# Why a uniform slab loses its kinetic stiffness when vacuum is added

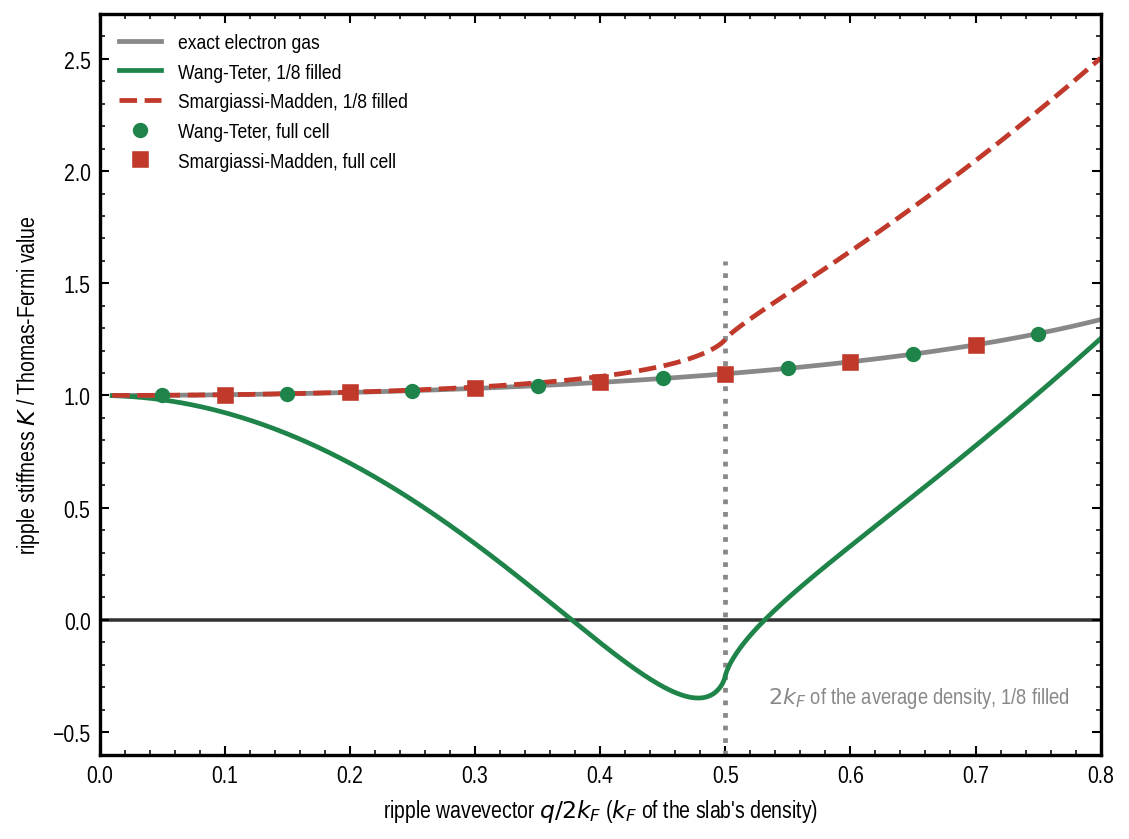

Take noninteracting electrons of uniform density $\rho_s$ in a wide slab, and impose a weak density ripple of wavevector $q$ deep inside it. Its kinetic energy cost is proportional to $K$ times the amplitude squared. Let $h=q/2k_F$, with $k_F$ taken from $\rho_s$. The exact cost, in units of the Thomas-Fermi value, is $1/L(h)$, with $L$ the Lindhard function normalized to $L(0)=1$. It is positive at every $q$, and vacuum far away cannot change it.

**1. The correction.** Thomas-Fermi plus von Weizsäcker gives $1+3h^2$, which is too stiff. Both functionals add a nonlocal term coupling $\rho^\alpha(\mathbf r)$ to $\rho^\beta(\mathbf r')$, designed to supply the negative difference $F(h)=1/L(h)-1-3h^2$. In a full cell it does so for any exponents, so circles and squares share the grey curve.

**2. The wrong ruler.** The kernel takes its Fermi wavevector from the cell average $\rho_0$. With $d=\rho_s/\rho_0$, the slab's interior has

$$\frac{K}{K_{TF}}=1+3h^2+d^{\,\alpha+\beta-5/3}\,F(d^{1/3}h).$$

At one-eighth filling $d=8$, so the correction is evaluated at $2h$, while the positive terms still belong to $h$.

**3. The descent.** For small arguments $F(x)\simeq-\tfrac83x^2$. Wang-Teter has $\alpha+\beta=5/3$, hence no prefactor, and

$$\frac{K}{K_{TF}}\simeq1+3h^2-\tfrac{32}{3}h^2=1-\tfrac{23}{3}h^2 .$$

This vanishes at $h\simeq0.36$; the solid green curve reaches zero slightly to the right of that. From there to its second crossing, a ripple lowers the kinetic energy, so the uniform interior is no longer a minimum of the kinetic functional. The softening is an artefact of the functional.

**4. The dotted line.** Here the correction's argument is 1, where $F=-2$ and its slope diverges to $+\infty$. The green curve must therefore already be rising when it arrives, which puts its minimum on the left. For a filled fraction $f=1/d$, the Wang-Teter stiffness at this point is $3f^{2/3}-1$. It is negative for every $f$ below $3^{-3/2}\simeq0.19$, so one-eighth is well inside the unstable range.

**5. What the exponents buy.** Smargiassi-Madden has $\alpha+\beta=1$, so the prefactor is $8^{-2/3}=\tfrac14$. At small $h$ it cancels the factor 4 from the doubled argument, leaving the exact $1+\tfrac13h^2$: the dashed curve starts along the grey one and stays positive.

The same prefactor does harm at short wavelengths. There $F\to-\tfrac85$ whatever its argument, so Wang-Teter tends to the exact form $3h^2-\tfrac35$, while Smargiassi-Madden keeps only a quarter of the correction and tends to $3h^2+\tfrac35$. At the right edge the kernel's argument is already 1.6 and $F\simeq-1.67$, close to its limit, so red stands 1.25 above green, near the final separation of $\tfrac65$. Grey, whose argument is only 0.8, joins green's limit beyond the figure. Neither pair of exponents repairs both ends, because the fault lies in the density that sets the kernel's length scale.